# Rank three films by their reflected light

Three hypothetical free-standing, lossless Hall films are lit at normal incidence with light polarized along $x$. A power meter gives the reflectance, and a polarimeter gives the ellipticity angle and major axis:

- **A:** $20\times10^{-5}$, $15^\circ$, major axis near $x$
- **B:** $5\times10^{-5}$, $15^\circ$, major axis near $y$
- **C:** $10\times10^{-5}$, $30^\circ$, major axis near $y$

Each film sits where an arc meets a dashed ray. Find the three crossings and rank the films by Hall conductance. The map is calculated for a thin sheet with a weak response.

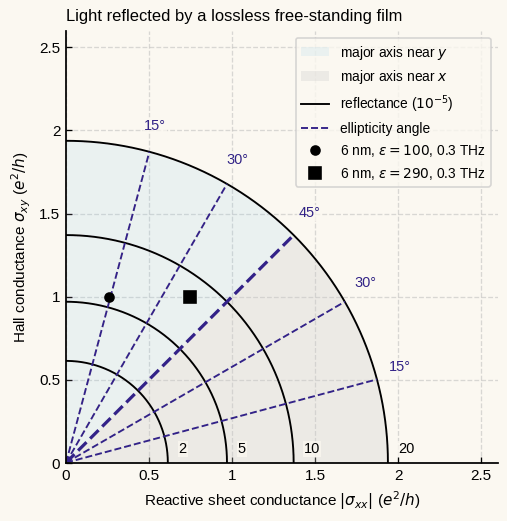

## Line of reasoning

**C, B, A.** The brightest reflection comes from the film with the smallest Hall conductance.

The reactive current radiates along $x$ and the Hall current along $y$, a quarter cycle apart. Their amplitudes are therefore the semi-axes of the ellipse. Power fixes the distance from the origin, and ellipticity fixes the direction, once the major axis has selected the blue or grey sector.

Let $r$ be the radius of the arc marked 5. Amplitude goes as the square root of power, so the heights are

$$
\begin{aligned}
\text{C}&:\ \sqrt2\,r\cos30^\circ=1.22\,r\\
\text{B}&:\ r\cos15^\circ=0.97\,r\\
\text{A}&:\ 2r\sin15^\circ=0.52\,r
\end{aligned}
$$

Read $r$ where that arc meets either axis to turn these into conductances. B returns a quarter of A's power, yet has nearly twice its Hall conductance.

## Bringing in transport

Suppose a dc measurement finds a plateau at $e^2/h$, and that this value still holds at the optical frequency. The film must then lie level with the two markers, and the polarimeter alone predicts the power:

$$R\simeq\frac{\alpha^2}{\cos^2\chi}\qquad(\chi\le45^\circ,\ \text{major axis near }y),$$

where $R$ is the reflectance, $\chi$ the ellipticity angle and $\alpha\approx1/137$. For circular light this gives $2\alpha^2$. Follow the markers' level to the thick ray and check that value against the nearest arc. Dissipation would break the quarter-cycle relation, and with it this test.